Cutoff renormalisation of the contact coupling

1. Premises and conventions

I want to find how the strength C₀ of a contact interaction must depend on a cutoff Λ if the scattering length a is to stay fixed, and what trace of Λ then remains in the amplitude. I take two distinguishable, nonrelativistic particles in three dimensions, for instance two fermions in different spin states, with reduced mass μ and zero total momentum. The free relative motion H₀ has energy ε(q) = ħ²q²/(2μ). I use one letter for a vector and its length; a dot product, a ket or d³q marks the vector.

Plane waves are normalised as ⟨r|q⟩ = exp(iq·r), so completeness reads ∫ d³q/(2π)³ |q⟩⟨q| = 1. The potential C₀δ³(r) then has the matrix element C₀ between any two plane waves. I define my model by keeping this element inside a sphere of radius Λ and setting it to zero outside:

⟨q′|V|q⟩ = C₀ θ(Λ − q′) θ(Λ − q).   (1)

Here θ is the unit step. The coupling C₀ is real, has the dimension energy × volume and is positive for repulsion. The cutoff Λ is a wave number. The collision energy is E = ħ²k²/(2μ), with 0 < k < Λ.

The amplitude f is defined by the large-distance form exp(ik·r) + f exp(ikr)/r of the scattering state. For s-wave scattering with phase shift δ it is f = [exp(2iδ) − 1]/(2ik). I define the scattering length a and the effective range rₑ by

1/f = k cot δ − ik,   k cot δ = −1/a + rₑk²/2 + O(k⁴).   (2)

With this sign, f → −a at threshold, and the zero-energy wave behaves as 1 − a/r at large r.

The T matrix obeys the Lippmann–Schwinger equation T = V + VGT, with G = (E − H₀ + i0)⁻¹, and the scattering state is |k⟩ + GT|k⟩. In position space G is the outgoing wave −μ exp(ikr)/(2πħ²r), where r is the distance from the source. Its large-distance form gives

f = −[μ/(2πħ²)] ⟨k′|T|k⟩,   (3)

where k′ has length k and points towards the observer.

2. Summing the bubbles

The interaction (1) has rank one: V = C₀|χ⟩⟨χ|, with ⟨q|χ⟩ = θ(Λ − q). Since T = V(1 + GT) = (1 + TG)V, the operator T has |χ⟩ on its left and ⟨χ| on its right. Hence T = τ(E)|χ⟩⟨χ| with a scalar τ, and the Lippmann–Schwinger equation becomes τ = C₀ + C₀Πτ, where

Π(E) = ⟨χ|G|χ⟩ = ∫ d³q/(2π)³ θ(Λ − q)/[E − ε(q) + i0].   (4)

This is the bubble, the free propagation of the pair between two contacts. Iteration produces the chain of bubbles

τ = C₀ + C₀²Π + C₀³Π² + …,

a geometric series that converges for |C₀Π| < 1. I do not need that restriction, because for C₀ ≠ 0 I can solve the linear equation for τ directly:

1/τ(E) = 1/C₀ − Π(E).   (5)

Both k and k′ lie inside the sphere, so ⟨k′|T|k⟩ = τ. The amplitude is independent of the angle, and the scattering is pure s wave.

I check that the sharp edge leaves (3) intact. The scattered wave is τ times the integral (4) with an extra factor exp(iq·r). The angular average turns that factor into sin(qr)/(qr), and one integration by parts shows that the edge q = Λ contributes at order 1/r². The 1/r part therefore comes from the pole at q = k, as (3) requires. Combining (2), (3) and (5), I have

k cot δ − ik = −(2πħ²/μ)[1/C₀ − Π(E)].   (6)

3. The bubble integral

The angular integration in (4) gives 4π/(2π)³ = 1/(2π²), and the energy denominator supplies a factor 2μ/ħ². Thus

Π(E) = [μ/(π²ħ²)] ∫₀^Λ dq q²/(k² − q² + i0).   (7)

I use the Sokhotski–Plemelj formula, which splits 1/(x + i0) into a principal value and −iπ times a delta function of x. The delta function of k² − q² selects q = k with weight 1/(2k), so the imaginary part of the integral is −πk²/(2k) = −πk/2.

For the real part I write

q²/(k² − q²) = −1 + k²/(k² − q²).

The first term integrates to −Λ. The second has the antiderivative (k/2) ln|(k + q)/(k − q)|, which vanishes at q = 0. Its logarithmic singularities on the two sides of q = k cancel in the principal value. What remains is its value at the upper limit, (k/2) ln[(Λ + k)/(Λ − k)] = k artanh(k/Λ). Collecting the three pieces,

Π(E) = −[μ/(π²ħ²)] [Λ − k artanh(k/Λ) + iπk/2].   (8)

At fixed k the first term in the bracket grows with Λ but is independent of the energy. The second depends on the energy and vanishes as Λ → ∞. The third is independent of Λ. Because (5) contains the combination 1/C₀ − Π, the growing term can be absorbed into the energy-independent number 1/C₀.

4. Matching to the scattering length

I insert (8) into (6). The imaginary part on the right is −(2πħ²/μ)·[μ/(π²ħ²)]·(πk/2) = −k, which equals the imaginary part on the left. So δ is real, and the amplitude is unitary for every real C₀ and every k < Λ. The real part gives

k cot δ = −2πħ²/(μC₀) − 2Λ/π + (2k/π) artanh(k/Λ).   (9)

Letting k → 0 and comparing with (2), I find

1/a = 2πħ²/(μC₀) + 2Λ/π.   (10)

Two consequences follow. First, if I hold a nonzero C₀ fixed and let Λ → ∞, then a → 0 by (10) and f → 0 by (9): a delta potential of fixed strength, defined by this limit, does not scatter. Second, a repulsive C₀ makes both terms in (10) positive, so that 0 < a < π/(2Λ). A larger positive scattering length needs an attractive coupling.

To renormalise, I take a as the datum and solve (10) for the coupling at each cutoff:

1/C₀(Λ) = μ/(2πħ²a) − μΛ/(π²ħ²).   (11)

Equivalently,

C₀(Λ) = (2πħ²a/μ)/(1 − 2Λa/π).   (12)

For Λ|a| ≪ 1 the coupling approaches 2πħ²a/μ, the value I would get by keeping just the first term τ = C₀ of the chain. The denominator in (12) is the effect of all the bubbles.

Subtracting (11) at two cutoffs Λ′ < Λ removes a:

1/C₀(Λ′) = 1/C₀(Λ) + μ(Λ − Λ′)/(π²ħ²).

By (7), the last term is minus the contribution of the shell Λ′ < q < Λ to Π(0). The states removed from the bubble thus reappear in the coupling, and 1/C₀ − Π(0) stays unchanged.

5. The flow and its fixed points

I define the dimensionless coupling

g = μΛC₀/(π²ħ²).   (13)

By (8), g = −C₀Π(0). At threshold the chain of bubbles is therefore C₀(1 − g + g² − …), and (5) gives τ(0) = C₀/(1 + g).

Differentiating (11) at fixed a gives −C₀⁻² dC₀/dΛ = −μ/(π²ħ²), that is, dC₀/dΛ = μC₀²/(π²ħ²). The product rule applied to (13) then yields

dg/d ln Λ = μΛC₀/(π²ħ²) + [μΛ²/(π²ħ²)] dC₀/dΛ = g + g²,

or

dg/d ln Λ = g(1 + g).   (14)

The linear term comes from the explicit factor Λ in (13), and the quadratic term comes from the shell of intermediate states. I have made no expansion in g.

The equation is linear in 1/g, since d(1/g)/d ln Λ = −(1 + 1/g). Hence 1 + 1/g is proportional to 1/Λ, and (11) fixes the constant:

1/g = π/(2Λa) − 1,   g = 2Λa/(π − 2Λa).   (15)

The scattering length is the integration constant that labels a trajectory.

The right side of (14) vanishes at g = 0 and at g = −1. The point g = 0 is the free pair, with C₀ = 0 and a = 0. Near it dg/d ln Λ ≈ g, so a small coupling is proportional to Λ and shrinks when the cutoff is lowered. This agrees with g ≈ 2Λa/π from (15).

The point g = −1 corresponds to 1/a = 0, with C₀ = −π²ħ²/(μΛ). Here τ(0) diverges. Writing g = −1 + η, I get dη/d ln Λ = −η + η², so a small deviation is proportional to 1/Λ. It grows when the cutoff is lowered and decays when the cutoff is raised. From (15), η ≈ −π/(2Λa) for Λ|a| ≫ 1.

Equation (15) divides the rest of the g axis into three intervals:

g > 0 corresponds to 0 < a < π/(2Λ);
−1 < g < 0 corresponds to a < 0;
g < −1 corresponds to a > π/(2Λ).

For a < 0, raising Λ carries g monotonically from 0 to −1. For a > 0, g rises from 0, diverges at Λ = π/(2a), returns from −∞ and approaches −1 from below. At the divergence 1/C₀ passes smoothly through zero, so the amplitude (6) is regular there. Every trajectory with finite nonzero a thus tends to g = −1 as Λ → ∞.

How do the trajectories with opposite signs of a reach the same fixed point? I plot the inverse coupling 1/g from (15) against Λ|a| at fixed a, because it stays finite where g diverges. For a > 0 it passes smoothly through zero at Λa = π/2, for a < 0 it stays below −1, and on both curves its distance from −1 shrinks as π/(2Λ|a|).

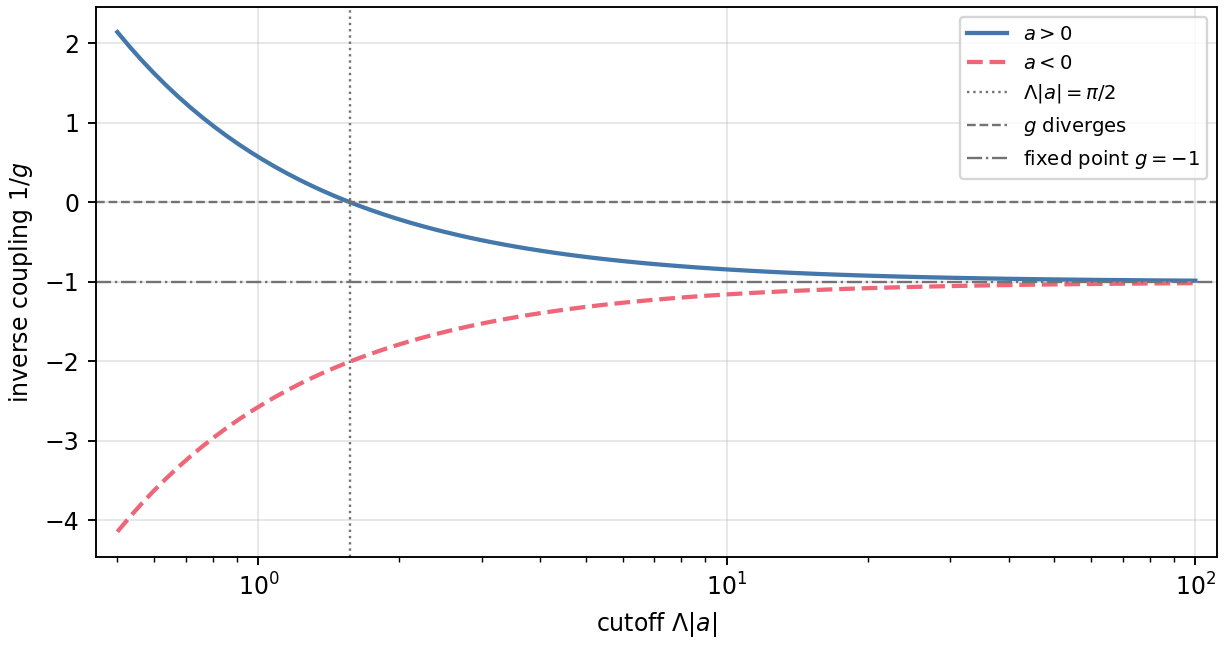

6. The residual effective range

Using (10) to eliminate C₀ from (9), and expanding with artanh x = x + x³/3 + x⁵/5 + …, I obtain

k cot δ = −1/a + (2k/π) artanh(k/Λ)
= −1/a + 2k²/(πΛ) + 2k⁴/(3πΛ³) + ….   (16)

Comparison of the k² term with (2) gives

rₑ = 4/(πΛ).   (17)

This range is positive, of order 1/Λ and independent of a. The single coupling has been spent on a, so the model has no parameter left with which to change rₑ at a given cutoff.

I can bound the whole remainder Δ = k cot δ + 1/a. All terms of the artanh series are positive for 0 < x < 1. Keeping the first gives a lower bound, and replacing every coefficient by 1 gives an upper bound:

2k²/(πΛ) ≤ Δ ≤ [2k²/(πΛ)]/(1 − k²/Λ²).

Now let f₀ = 1/(−1/a − ik) be the zero-range amplitude. Then 1/f = 1/f₀ + Δ and |f₀| ≤ 1/k, so

|f₀/f − 1| = Δ|f₀| ≤ (2/π)(k/Λ)/(1 − k²/Λ²).   (18)

The bound does not contain a. Along any trajectory (15), f therefore tends to f₀ as Λ → ∞ at fixed k. At the fixed point g = −1 this limit is f = i/k, with cross section 4π|f|² = 4π/k².

7. The bound state

For E = −ħ²κ²/(2μ) with κ > 0, the denominator in (7) becomes −(κ² + q²) and has no zero. Direct integration gives

Π = −[μ/(π²ħ²)] [Λ − κ arctan(Λ/κ)].

I insert this and (11) into (5), and expand using arctan(Λ/κ) = π/2 − arctan(κ/Λ):

2πħ²/(μτ) = 1/a − (2κ/π) arctan(Λ/κ)
= 1/a − κ + rₑκ²/2 + O(κ⁴).   (19)

The same rₑ appears as in (17), so I can also read the range from negative energies.

A bound state is a pole of τ, hence a zero of (19). The function κ arctan(Λ/κ) equals ∫₀^Λ dq κ²/(κ² + q²), which rises monotonically from 0 to Λ as κ grows. There is therefore one negative-energy state if 0 < 1/a < 2Λ/π, and none otherwise. This condition is the interval g < −1. For Λa ≫ 1, one iteration of (19) about κ = 1/a gives κa ≈ 1 + 2/(πΛa), and the binding energy tends to ħ²/(2μa²) as Λ → ∞.

8. A cubic lattice as the cutoff

I now replace the sphere by the Brillouin zone of an infinite simple cubic lattice of spacing b. The premise is the single-band Hubbard model

H = −t Σ (c†ᵢₛcⱼₛ + c†ⱼₛcᵢₛ) + U Σ nᵢ↑nᵢ↓.   (20)

Here c†ᵢₛ creates a fermion of spin s on site i, nᵢₛ is its number operator, and t > 0. The first sum runs over both spins and over nearest-neighbour bonds, each counted once. The second runs over sites.

I take one particle of each spin, with wave vectors q and −q. Measured from the bottom of the band, their energy is

ε(q) = 4t(3 − cos q₁b − cos q₂b − cos q₃b) = 2tb²q² + O(q⁴).

For functions of the relative lattice vector R I use the scalar product b³ times the sum over R. The waves exp(iq·R) then obey the completeness relation of section 1, with q restricted to the zone −π/b < qⱼ ≤ π/b. The interaction acts at R = 0 and has the matrix element Ub³ between any two such waves. It has rank one again, so (5) holds with the bubble taken over the zone and with

μ = ħ²/(4tb²),   C₀ = Ub³.   (21)

The zero-energy scattering state is 1 + τ(0)G(R), where G(R) is the Fourier integral of −1/ε(q) over the zone. Its leading large-R behaviour comes from the singularity −2μ/(ħ²q²) at q = 0 and is −μ/(2πħ²R). The state thus behaves as 1 − a/R, with a = μτ(0)/(2πħ²). This defines the scattering length on the lattice, and (5) becomes

1/(Ub³) = μ/(2πħ²a) + Π(0).   (22)

To evaluate the bubble I put E = −ħ²κ²/(2μ) = −4tz, so that z = κ²b²/2, and substitute xⱼ = qⱼb. Then Π = −F(z)/(4tb³), where F is the average of 1/(z + 3 − cos x₁ − cos x₂ − cos x₃) over the cube −π < xⱼ ≤ π. Writing 1/A = ∫₀^∞ ds exp(−sA) factorises this average. Each direction gives the average of exp(s cos x), which is the modified Bessel function I₀(s). Hence

F(z) = ∫₀^∞ ds exp(−zs) P(s),   P(s) = [exp(−s) I₀(s)]³.   (23)

At large s, P(s) = (2πs)^(−3/2) [1 + 3/(8s) + …], so the integral converges at z = 0. Its value there is Watson's integral for the simple cubic lattice, with the known closed form

W = F(0) = [√6/(96π³)] Γ(1/24) Γ(5/24) Γ(7/24) Γ(11/24) = 0.505462.   (24)

By (21), μ/(2πħ²) = 1/(8πtb²). Multiplying (22) by tb³, I get

t/U = b/(8πa) − W/4.   (25)

Solved for U, this is

U = U₁/(1 − a/a*),   U₁ = 8πta/b,   a* = b/(2πW).   (26)

Here U₁ is the value obtained without bubbles. Equation (25) coincides with (11) if I choose the cutoff so that μΛ/(π²ħ²) = W/(4tb³). This choice and (13) give

Λ = π²W/b,   g = WU/(4t).   (27)

Consequently, if I refine the lattice at fixed μ and a, the ratio WU/(4t) obeys (14) with d ln Λ = −d ln b. The fixed point g = −1 lies at U = U_c = −4t/W. Since F(z) falls monotonically from W to 0, the pole condition F(z) = −4t/U has one solution below the band when U < U_c, which is again g < −1.

The choice (27) matches the bubble at E = 0, so I have to work out the lattice range separately. I write P(s) = (2πs)^(−3/2) + D(s) in

F(z) − W = ∫₀^∞ ds [exp(−zs) − 1] P(s).

An integration by parts gives ∫₀^∞ ds [exp(−zs) − 1] s^(−3/2) = −2√(πz), so the first part of P contributes −κb/(2π). The rest, D, behaves as s^(−3/2) at small s and as s^(−5/2) at large s, so sD(s) is absolutely integrable. Since |exp(−zs) − 1| ≤ zs, dominated convergence shows that D contributes −Mz + o(z), where numerical integration gives

M = ∫₀^∞ ds s D(s) = 0.04866.

Then (5) and (22) yield

2πħ²/(μτ) = 1/a + (2π/b)[F(z) − W] = 1/a − κ − πMbκ² + o(κ²).

The first two terms are those of (19). Defining the lattice range by the κ² term in the same way, I find

rₑ(lattice) = −2πMb = −2π³MW/Λ.   (28)

The coefficient of 1/Λ is −1.53 for the lattice and 1.27 for the sphere. At equal μ, a and Λ the two cutoffs share the flow (14), and both leave a range of order 1/Λ, but the two ranges have opposite signs.

9. Numerical illustration: U against a for potassium-40

I take two ⁴⁰K atoms in different spin states, each of mass m = 39.964 amu, on a model lattice with an assumed spacing b = 500 nm. I also assume that the mass at the bottom of the band equals the atomic mass, so that μ = m/2 and, by (21), t = ħ²/(2mb²). With this choice, (26) gives the on-site energy for which the lattice pair has the same reduced mass and scattering length as a pair of free atoms with scattering length a. The numbers below belong to this model, and I treat a as a given variable, quoted in Bohr radii a₀.

With h = 2πħ, the hopping is t/h = 0.506 kHz. The cutoff (27) is Λ = 4.99/b = 9.98 × 10⁶ m⁻¹. The coupling diverges at a* = 157 nm, or 2975 a₀. Equations (26) and (27) give:

a/a₀ | U₁/h (kHz) | U/h (kHz) | U/t | g
−5000 | −6.73 | −2.51 | −4.96 | −0.627
−1000 | −1.35 | −1.01 | −1.99 | −0.252
−100 | −0.135 | −0.130 | −0.257 | −0.0325
100 | 0.135 | 0.139 | 0.275 | 0.0348
1000 | 1.35 | 2.03 | 4.01 | 0.506
5000 | 6.73 | −9.88 | −19.5 | −2.47

By (26), U₁/U = 1 − a/a*. The linear formula therefore stays within a tenth of U for |a| up to 298 a₀. The three rows with negative a lie in −1 < g < 0, where the bubbles make |U| smaller than |U₁|. The next two rows have 0 < a < a*, where the bubbles make U larger than U₁. The last row has a > a*: its positive scattering length is produced by an attractive U with g < −1, and the pair has a bound state below the band.

In every row the residual range (28) is −153 nm, while a spherical cutoff with the same Λ would leave 128 nm by (17). As a → ±∞, U₁ grows without bound, whereas U tends to the fixed-point value U_c = −7.914 t, that is, U_c/h = −4.00 kHz.